LO-phonon memory and quantum beats in ZnSe: a worked problem

PROBLEM

An electron is placed in the conduction band of ZnSe at t = 0, with a kinetic energy E equal to 3 LO-phonon energies. All other conduction states are empty, the lattice holds no LO phonons, and electron and lattice are uncorrelated at t = 0.

Compiled values for ZnSe:
• LO wavenumber ν̃ = 252 cm⁻¹ (Talwar 2016)
• electron mass m_e = 0.13 m₀, with m₀ the free-electron mass (Karazhanov 2005)
• static dielectric constant ε_s = 9.1 (Palmer 2008)
• high-frequency dielectric constant ε_∞ = 5.9 (Rakita 2019)

The model takes parabolic, isotropic bands, a dispersionless LO branch and Fröhlich coupling. It uses the listed values for the cold lattice. The hole mass is an assumed parameter, m_h = 0.6 m₀.

(a) Derive the equation for the electron occupation, with its memory kernel.
(b) Find its Markov limit and the golden-rule lifetime.
(c) Find the emission rate and the lost occupation at t = 10 fs, and compare them with the golden rule.
(d) Show which energy is conserved, and find the interaction energy at 10 fs.
(e) Find the beat period of two interband polarisations linked by electron scattering.

Conventions: ω = 2πcν̃ is the angular LO frequency. Frequencies ω, Δ and Ω are angular. SI units are used.

SOLUTION

Step 1. One scattering channel

Take an upper electron state 1, a lower state 2 and one phonon mode. With real coupling energy g,

H = ε₁c₁†c₁ + ε₂c₂†c₂ + ħω b†b + g(c₂†c₁b† + c₁†c₂b).

The first term in the bracket emits a phonon and the second absorbs one. Define the occupations f₁ and f₂, and the phonon-assisted density matrix s = ⟨c₁†c₂b⟩. The detuning of the emission is

Δ = (ε₁ − ε₂ − ħω)/ħ.

The Heisenberg equation gives

df₁/dt = (2g/ħ) Im s  (1)
ds/dt = iΔ s − (ig/ħ) S  (2)

The source S comes from the commutator of the two coupling terms:

S = ⟨n₁(1 − n₂)(N + 1) − n₂(1 − n₁)N⟩,

where n₁, n₂ and N are number operators. Factorising the averages, with n = ⟨N⟩, turns it into

S = f₁(1 − f₂)(n + 1) − f₂(1 − f₁)n,

which is emission minus absorption.

Because s(0) = 0, equation (2) integrates to

s(t) = −(ig/ħ) ∫₀ᵗ dt′ exp[iΔ(t − t′)] S(t′).

Inserting this in (1) eliminates s:

df₁/dt = −(2g²/ħ²) ∫₀ᵗ dt′ cos[Δ(t − t′)] S(t′).  (3)

This answers (a) for one channel. The change of f₁ now depends on the source at all earlier times.

In the crystal, the electron can emit into every phonon wavevector q. We keep the correlations that contain one phonon operator and factorise the rest. The right-hand side of (3) then becomes a sum over q.

Step 2. From the memory kernel to the golden rule

If S is frozen, the time integral in (3) is elementary:

df₁/dt = −(2g²/ħ²) S · sin(Δt)/Δ.  (4)

As a function of Δ, sin(Δt)/Δ has area π. Its central lobe ends at ħ|Δ| = πħ/t. Under an integral over a smooth distribution of channels it tends to πδ(Δ) as t → ∞. Equation (4) then gives the golden-rule rate (2π/ħ) g² δ(ħΔ) S.

The Markov limit therefore consists of two operations: S is taken out of the time integral, and the upper limit of the elapsed time is sent to infinity.

Step 3. The kernel for Fröhlich coupling

In a crystal of volume V the coupling is

|g_q|² = 4πα(ħω)²/(V k₀ q²), with k₀ = √(2m_eω/ħ),
α = [e²/(4πε₀ħ)] √(m_e/(2ħω)) (1/ε_∞ − 1/ε_s).

Let r = E/ħω, let θ = ωτ be the scaled elapsed time, and let x = q/k₀. The initial wavevector in units of k₀ is κ, with κ² = r. After emission the electron has the scaled energy |κ − x|², so

Δ_q τ = θ(r − 1 − |κ − x|²) = −θ − θx² + 2θ κ·x.

We need the correlation function

C(τ) = Σ_q (|g_q|²/ħ²) exp(iΔ_qτ).

Replace the sum by V k₀³/(2π)³ times an integral over x. The factor 1/x² cancels the x² of the volume element. The average over directions of exp(2iθκ·x) is

sin(2√r θx)/(2√r θx) = ∫₀¹ du cos(2√r θxu).

What remains is a Gaussian integral over x, taken with θ → θ − i0 for convergence. The result is

C(τ) = [αω²/√(πθ)] ∫₀¹ du exp{−i[θ(1 − ru²) + π/4]}.  (5)

For the initial state given in the problem S = 1 in every emission channel. Holding S at this value, which is the lowest order in |g_q|², gives the emission rate

R(t) = 2 ∫₀ᵗ dτ Re C(τ).  (6)

For t → ∞ we use

∫₀^∞ dθ θ^(−1/2) cos(aθ + π/4) = √(π/|a|) for a < 0, and 0 for a > 0.

Here a = 1 − ru², so the range u > 1/√r contributes. For r > 1,

R(∞) = 2αω ∫ du/√(ru² − 1) = (2αω/√r) arcosh √r,  (7)

where u runs from 1/√r to 1. This is the golden-rule rate.

Numbers for (b):
• ω = 4.75 × 10¹³ s⁻¹ and ħω = 31.2 meV
• E = 93.7 meV
• α = 0.448
• R(∞) = 2.82 × 10¹³ s⁻¹
• golden-rule lifetime 1/R(∞) = 35.5 fs
• LO period 2π/ω = 132 fs

The golden-rule lifetime is shorter than one LO period. When this lifetime has passed, the central lobe of sin(Δt)/Δ reaches out to πħR(∞) = 58.3 meV, which is more than ħω. Channels that miss energy conservation by a whole LO quantum still lie inside the lobe.

Step 4. The first femtoseconds

Integrating (6) once more gives the lost occupation in the same order:

1 − f(t) = 2 ∫₀ᵗ dτ (t − τ) Re C(τ).  (8)

The substitution θ = y² removes the square-root singularity of (5) at τ = 0. Numerical integration up to t = 10 fs, where ωt = 0.475, gives for (c):

• R(t) = 2.30 × 10¹³ s⁻¹, which is 0.815 times the golden-rule rate
• lost occupation 1 − f = 0.155
• loss from the constant golden-rule rate, R(∞)t = 0.282

The rate starts from zero and has to build up, so the memory kernel gives the smaller loss.

Step 4 is illustrated by the lost occupation plotted against time, from equation (8) and from the constant golden-rule rate, with E = 3 ħω and α = 0.448 held fixed. The golden-rule loss rises linearly from the start, while the loss with memory sets out with zero slope and then steepens. The gap between the two curves widens all the way to 10 fs.

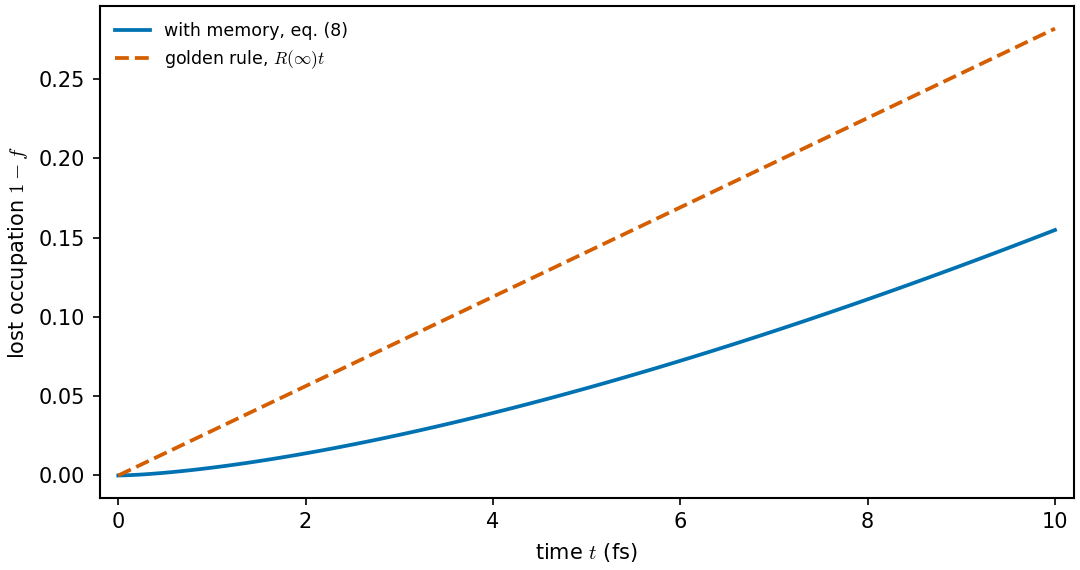

Step 5. Which energy is conserved

Return to one channel. Let E₀ be the energy of electron plus phonon without the coupling. Each emission lowers f₁ by one and raises f₂ and N by one, so

dE₀/dt = (ε₁ − ε₂ − ħω) df₁/dt = ħΔ df₁/dt.

The interaction energy is E_int = 2g Re s. The source term in (2) is imaginary and drops out of its derivative:

dE_int/dt = 2g Re(iΔs) = −2gΔ Im s = −ħΔ df₁/dt.

The last equality uses (1). Hence

d(E₀ + E_int)/dt = 0

for any S(t). The conserved quantity is electron energy plus phonon energy plus interaction energy. In the Markov limit δ(Δ) makes ħΔ df₁/dt vanish, and E₀ is then conserved by itself.

With S = 1 the sum over channels gives

E_int(t) = 2ħ ∫₀ᵗ dτ Im C(τ).  (9)

For (d), at 10 fs this is E_int = −15.1 meV. It started from zero, so the electron and phonon energies together have risen by 15.1 meV. The coupling supplies this energy.

Step 6. LO-phonon quantum beats

Now let a weak pulse excite an electron–hole pair with electron wavevector k and hole wavevector −k. Its interband frequency, with band gap E_g, is

Ω_k = E_g/ħ + (ħk²/2)(1/m_e + 1/m_h).

Choose k′ so that the electron can pass from k to k′ by emitting one LO phonon:

ħ²(k² − k′²)/(2m_e) = ħω.

The hole part of the interband energy differs by m_e/m_h times this amount. Therefore

ω_b = Ω_k − Ω_k′ = (1 + m_e/m_h) ω.  (10)

To see how scattering links the two polarisations, follow three pair states:

A: electron k, hole −k, no phonon; energy 0 (reference)
B: electron k′, hole −k, one phonon with q = k − k′; energy 0
C: electron k′, hole −k′, no phonon; energy −ħω_b

The electron emits the phonon between A and B, with coupling ħG. The hole absorbs it between B and C, with coupling −ħG because its charge is opposite. The model keeps this path, and the pulse prepares A with amplitude 1. To second order in G,

c_A = 1 − G²t²/2,
c_B = −iGt,
c_C = (G/ω_b)² [1 + iω_bt − exp(iω_bt)].

The last line solves i dc_C/dt = −ω_bc_C − Gc_B with c_C(0) = 0. The terms 1 + iω_bt are driven by the polarisation at k. The exponential is the free oscillation of the polarisation at k′.

B contains a phonon and does not contribute to the mean interband polarisation. With equal dipole matrix elements for k and k′, the polarisation is proportional to c_A + c_C, and

|c_A + c_C|² = 1 − G²t² + 2(G/ω_b)² [1 − cos(ω_bt)].  (11)

The signal beats at ω_b. For (e), the mass ratio is m_e/m_h = 0.217, and the model gives

• ħω_b = 38.0 meV
• beat period 2π/ω_b = 109 fs

This is shorter than the LO period because the hole energy also changes between the two linked polarisations.

RESULTS

(a) Equation (3), summed over q.
(b) Golden-rule lifetime: 35.5 fs.
(c) Lost occupation at 10 fs: 0.155 with memory, 0.282 with the golden-rule rate.
(d) Electron, phonon and interaction energy are conserved as a sum; E_int = −15.1 meV at 10 fs.
(e) Beat period: 109 fs, for the assumed hole mass.